\section*{Two electrons in a dot, two unknown parameters}

A model semiconductor dot holds two electrons of isotropic effective mass $m$ in a medium of uniform relative permittivity $\varepsilon_r$. The confinement is spherical and parabolic with angular frequency $\omega$. In SI units the Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m}\left(\nabla_1^2+\nabla_2^2\right)+\frac{m\omega^2}{2}\left(r_1^2+r_2^2\right)+\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r_{12}} .
\label{ham}
\end{equation}
The natural length $a$ and energy $E_a$ of this problem are
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m e^2},\qquad
E_a=\frac{\hbar^2}{m a^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r a}.
\label{units}
\end{equation}
With lengths in units of $a$ and energies in units of $E_a$, the confinement becomes $\frac{k}{2}(x_1^2+x_2^2)$, where $k=(\hbar\omega/E_a)^2$. The dot is known to be tuned to $k=1/4$, which makes it Hooke's atom at that force constant. The values of $m$, $\varepsilon_r$ and $a$ are not known. Your task is to find them.

Let $n(r)$ be the probability density, per unit volume of the separation vector, for finding the electrons a distance $r$ apart while their centre of mass is at the dot's centre. Define $q(d)=n(d)/n(0)$. The readings below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Standard uncertainty\\
\hline
$q_1$ at $d_1=$ 4 nm & 1.48 & 0.02\\
$q_2$ at $d_2=$ 20 nm & 1.05 & 0.02\\
centre-of-mass excitation energy $\hbar\omega$ & 7.6 meV & 0.1 meV
\end{tabular}
\end{center}

The three errors are taken as independent, the separations as exact, and errors are carried to first order.

\paragraph{Stop and predict.} The Coulomb energy diverges as $r_{12}\to0$. Must the wavefunction, or its slope, diverge there too? Decide before you read on, because the answer determines what $q_1$ can tell you.

\section*{Step 1: move the singularity into a known factor}

Work in the scaled units and consider a slightly larger class of systems: $N$ electrons at $\mathbf x_i$, fixed point charges $Z_A$ at $\mathbf X_A$, and a locally bounded potential $W$. Write $\nabla$ for the gradient in all $3N$ coordinates, $x_{iA}=|\mathbf x_i-\mathbf X_A|$ and $x_{ij}=|\mathbf x_i-\mathbf x_j|$. Then
\begin{equation}
H=-\tfrac12\nabla^2+V+W,\qquad
V=-\sum_{i,A}\frac{Z_A}{x_{iA}}+\sum_{i<j}\frac1{x_{ij}} .
\end{equation}
Now choose
\begin{equation}
F=-\sum_{i,A}Z_A x_{iA}+\frac12\sum_{i<j}x_{ij}.
\label{F}
\end{equation}
In three dimensions $\nabla^2|\mathbf x|=2/|\mathbf x|$. No point source hides at the origin: the gradient has unit length, so its flux through a small sphere vanishes with the sphere's area. The relation therefore holds in the sense of distributions. A distance $x_{ij}$ depends on two electrons, and each contributes $2/x_{ij}$, so its full Laplacian is $4/x_{ij}$. Hence
\begin{equation}
\tfrac12\nabla^2F=V .
\label{lapF}
\end{equation}

\paragraph{Stop and predict.} Put $\psi=e^{F}\varphi$ into $H\psi=E\psi$. Which term will remove $V$?

The product rule gives
\begin{equation}
\nabla^2\psi=e^{F}\left[\nabla^2\varphi+2\nabla F\cdot\nabla\varphi+\left(\nabla^2F+|\nabla F|^2\right)\varphi\right].
\end{equation}
Multiplied by $-\frac12$, the term with $\nabla^2F$ becomes $-V\varphi$ and cancels the potential. What remains is
\begin{equation}
-\tfrac12\nabla^2\varphi-\nabla F\cdot\nabla\varphi-\tfrac12|\nabla F|^2\varphi+W\varphi=E\varphi .
\label{phieq}
\end{equation}
Each distance in $F$ has a gradient of unit length with respect to an electron that it involves, so
\begin{equation}
|\nabla_iF|\le\sum_A|Z_A|+\frac{N-1}{2}.
\end{equation}
Every coefficient in (\ref{phieq}) is thus locally bounded, although $V$ was not.

\section*{Step 2: from bounded coefficients to a finite slope}

Let $\psi$ be an eigenfunction that is locally square-integrable together with its first derivatives. Since $F$ is locally Lipschitz, $\varphi=e^{-F}\psi$ has the same property. Write (\ref{phieq}) as
\begin{equation}
\nabla^2\varphi=f,\qquad f=-2\nabla F\cdot\nabla\varphi-\left(|\nabla F|^2+2E-2W\right)\varphi .
\end{equation}
Two theorems now work in turn. By the Calder\'on--Zygmund theorem, if $f$ is locally in $L^p$ with $1<p<\infty$, then so are all second derivatives of $\varphi$. By Sobolev's theorem in $D$ dimensions, $\nabla\varphi$ is then locally in $L^{p'}$ with $1/p'=1/p-1/D$, provided $p<D$.

\paragraph{Stop and predict.} The dot has $D=6$, and the start is $p=2$. Which exponents follow?

They are $2\to3\to6$. At $p=D=6$ Sobolev's theorem gives every finite exponent for $\nabla\varphi$, hence for $f$. The second derivatives of $\varphi$ are then locally in $L^p$ for every finite $p$, and Morrey's theorem gives
\begin{equation}
\varphi\in C^{1,\alpha}_{\rm loc}\quad\mbox{for every }\alpha<1 .
\end{equation}
For other $N$ the same ladder, with $D=3N$, reaches the same end after finitely many steps.

Finally, $\psi=e^{F}\varphi$ is a product of two locally Lipschitz functions. It is therefore locally bounded and locally Lipschitz. This answers the first question: neither the wavefunction nor its difference quotients diverge at coalescence.

\section*{Step 3: make the bounds quantitative for the dot}

The dot has no point charges. With $s=x_{12}$ we have $F=s/2$, $|\nabla F|^2=1/2$ and $W=(x_1^2+x_2^2)/8$. With the centre of mass $\mathbf X=(\mathbf x_1+\mathbf x_2)/2$ and the separation $\mathbf s=\mathbf x_1-\mathbf x_2$, the Hamiltonian splits:
\begin{equation}
H=\left[-\tfrac14\nabla_X^2+\tfrac14X^2\right]+\left[-\nabla_s^2+\tfrac1{16}s^2+\frac1s\right].
\end{equation}
The first bracket is an oscillator with level spacing $1/2$. The excitation in the table raises this oscillator by one quantum and leaves the relative state unchanged, so its energy is $\hbar\omega=E_a/2$.

Direct substitution into (\ref{phieq}) confirms that
\begin{equation}
\varphi=\left(1+\tfrac s2\right)e^{-s/2}\,e^{-(x_1^2+x_2^2)/4},\qquad E=2,
\end{equation}
is a solution. Since $x_1^2+x_2^2=2X^2+s^2/2$, the wavefunction $\psi=e^{s/2}\varphi$ is $e^{-X^2/2}u(s)$ with
\begin{equation}
u(s)=\left(1+\tfrac s2\right)e^{-s^2/8}.
\end{equation}
It has no zero, so it is the ground state, the state of the readings. Compare the two functions near coalescence:
\begin{equation}
u=1+\tfrac12s+O(s^2),\qquad e^{-s/2}u=1-\tfrac14s^2+\tfrac1{24}s^3+O(s^4).
\end{equation}
The kink sits in $e^F$, and $\varphi$ has no term linear in $s$.

\paragraph{Stop and predict.} Where is $u$ steepest: at coalescence, or out on its falling flank?

The derivative is
\begin{equation}
u'(s)=\left(\tfrac12-\tfrac s4-\tfrac{s^2}8\right)e^{-s^2/8}.
\end{equation}
For $s\ge0$ it does not exceed $1/2$. To show that it stays above $-1/2$, we need
\begin{equation}
\tfrac12e^{s^2/8}-\tfrac{s^2}8-\tfrac s4+\tfrac12>0 .
\end{equation}
Because $e^{t}\ge e\,t$, the left side is at least $\left(\frac e2-1\right)\frac{s^2}8-\frac s4+\frac12$. This quadratic has discriminant $\frac5{16}-\frac e8$, which is negative, so it is positive everywhere. Thus $|u'|\le1/2$, with equality at $s=0$. The steepest place is coalescence, and the smallest Lipschitz constant of $u$ is the coefficient of $s$ in $F$.

The maximum of $u$ follows from $u'=0$, that is, $\frac s2\left(1+\frac s2\right)=1$. The positive root is $s_*=\sqrt5-1$. Since $n(r)$ is proportional to $u(r/a)^2$, we obtain two bounds in physical units:
\begin{equation}
q\le u(s_*)^2,\qquad \left|\sqrt{q(d)}-1\right|\le\frac{d}{2a}.
\label{bounds}
\end{equation}
The first bound equals 1.79. Both readings lie below it, so they are admissible.

\section*{Step 4: invert the readings}

For $q_1>1$ the second bound in (\ref{bounds}) can be solved for the unknown length:
\begin{equation}
a\le B=\frac{d_1}{2\left(\sqrt{q_1}-1\right)},\qquad
\frac{\delta B}{B}=-\frac{\delta q_1}{2\sqrt{q_1}\left(\sqrt{q_1}-1\right)} .
\end{equation}
The numbers give $B=$ 9.24 nm with a standard uncertainty of 0.35 nm. For the value of $a$ itself, solve
\begin{equation}
G(s)=\ln q,\qquad G(s)=2\ln\left(1+\tfrac s2\right)-\tfrac{s^2}4,\qquad a=\frac ds .
\label{G}
\end{equation}

\paragraph{Stop and predict.} How many lengths $a$ fit a single reading?

The function $G$ starts at zero, rises to its maximum at $s_*$ and then falls without limit. A reading with $1<q<u(s_*)^2$ therefore has two roots, one on each side of $s_*$. The candidates are:

\begin{center}
\begin{tabular}{lll}
Reading & $a$ from $s<s_*$ & $a$ from $s>s_*$\\
\hline
$q_1$ & 7.76 nm & 2.01 nm\\
$q_2$ & 400 nm & 7.96 nm
\end{tabular}
\end{center}

The Lipschitz bound decides for $q_2$. On its branch $s<s_*$ every possible $a$ exceeds $d_2/s_*=$ 16.2 nm, whatever the reading. This edge lies above $B$ by more than five standard uncertainties of $B$, so the branch is rejected. The remaining value from $q_2$ then decides for $q_1$: on the branch $s>s_*$ every $a$ is below $d_1/s_*=$ 3.24 nm, which is smaller than the length just found. Two values survive, $a_1=$ 7.76 nm and $a_2=$ 7.96 nm.

Which length $a$ fits both readings at once? The plot shows the model ratio $q=u(d/a)^2$ against a trial length $a$, at the fixed separations $d_1=$ 4 nm and $d_2=$ 20 nm, with the readings as horizontal lines and the bound $B$ as a vertical one. Each curve crosses its own reading twice, but only the two crossings just to the left of $B$ lie close together.

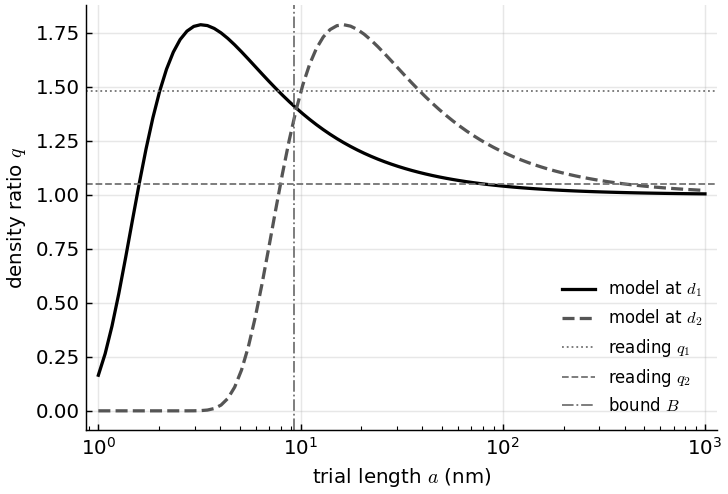

\section*{Step 5: carry the errors to the length}

\paragraph{Stop and predict.} The two density ratios have the same uncertainty. Which one fixes $a$ more tightly, the reading near the kink or the distant one?

Differentiate (\ref{G}) at fixed $d$. From $G'(s)\,\delta s=\delta q/q$ and $\delta a/a=-\delta s/s$ it follows that
\begin{equation}
\frac{\delta a}{a}=-K\,\frac{\delta q}{q},\qquad
K=\frac{1}{s\,G'(s)},\qquad G'(s)=\frac1{1+s/2}-\frac s2 .
\label{K}
\end{equation}
As $s\to0$, $K$ grows as $1/s$: a pair close together has hardly changed its density, so a small error in $q$ becomes a large one in $a$. At $s_*$, $K$ diverges because $q$ is stationary. Here the magnitudes are $|K_1|=$ 3.61 and $|K_2|=$ 0.489, so the distant reading wins. The standard uncertainties are 0.38 nm for $a_1$ and 0.07 nm for $a_2$. The difference of the two lengths is smaller than its own standard uncertainty, so the readings agree.

The signs matter as well: $K_1>0$ and $K_2<0$. If both ratios were too large by a common factor close to 1, $a_1$ would come out too small and $a_2$ too large. The independence stated at the outset excludes such a shared error.

Combine the lengths as $\bar a=c\,a_1+(1-c)\,a_2$. The variance $c^2\sigma_1^2+(1-c)^2\sigma_2^2$ is smallest for
\begin{equation}
c=\frac{\sigma_2^2}{\sigma_1^2+\sigma_2^2},\qquad
\sigma_{\bar a}^2=\frac{\sigma_1^2\sigma_2^2}{\sigma_1^2+\sigma_2^2}.
\end{equation}
The result is $\bar a=$ 7.95 nm with a standard uncertainty of 0.07 nm. The weight of the near reading is $c=$ 0.037. Its main service was to choose the branch.

\section*{Step 6: find the mass and the permittivity}

Insert $E_a=2\hbar\omega$ into (\ref{units}):
\begin{equation}
m=\frac{\hbar^2}{2\bar a^2\,\hbar\omega},\qquad
\varepsilon_r=\frac{e^2}{8\pi\varepsilon_0\,\bar a\,\hbar\omega}.
\label{result}
\end{equation}

\paragraph{Stop and predict.} Suppose $\bar a$ is slightly too large. Do $m$ and $\varepsilon_r$ err in the same direction or in opposite ones?

Take logarithmic differentials, with $\rho_a$ and $\rho_\omega$ the relative standard uncertainties of $\bar a$ and $\hbar\omega$:
\begin{equation}
\frac{\delta m}{m}=-2\frac{\delta\bar a}{\bar a}-\frac{\delta(\hbar\omega)}{\hbar\omega},\qquad
\frac{\delta\varepsilon_r}{\varepsilon_r}=-\frac{\delta\bar a}{\bar a}-\frac{\delta(\hbar\omega)}{\hbar\omega}.
\end{equation}
Both err in the same direction. Squaring and averaging gives the relative variances and the covariance:
\begin{equation}
\rho_m^2=4\rho_a^2+\rho_\omega^2,\qquad
\rho_\varepsilon^2=\rho_a^2+\rho_\omega^2,\qquad
C=2\rho_a^2+\rho_\omega^2 .
\label{cov}
\end{equation}
The inferred parameters of the model are:

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard uncertainty\\
\hline
$m/m_e$ & 0.0793 & 0.0018\\
$\varepsilon_r$ & 11.9 & 0.19
\end{tabular}
\end{center}

Here $m_e$ is the free-electron mass. The correlation coefficient $C/(\rho_m\rho_\varepsilon)$ is 0.94.

\paragraph{Stop and predict.} What is the relative uncertainty of $m/\varepsilon_r$? Try it first without the correlation.

Adding the two variances alone gives 2.8\%. With the covariance,
\begin{equation}
\rho_{m/\varepsilon}^2=\rho_m^2+\rho_\varepsilon^2-2C=\rho_a^2,
\end{equation}
which is 0.92\%. The error of $\hbar\omega$ has dropped out, as (\ref{units}) requires: $m/\varepsilon_r$ is proportional to $1/a$.

\section*{Step 7: run the model forward}

Put $\bar a$ back into $q(d)=u(d/\bar a)^2$. The model returns 1.47 at $d_1$ and 1.05 at $d_2$. Both differ from the readings by less than the stated uncertainty.

The same length fixes the regularity constant of the dot. The smallest Lipschitz constant of the relative wavefunction, normalised to 1 at coalescence, is
\begin{equation}
\frac1{2\bar a},
\end{equation}
or 0.0629 per nm, with relative uncertainty $\rho_a$. It is the coefficient of $r_{12}$ in the Jastrow exponent $F$, now obtained from data.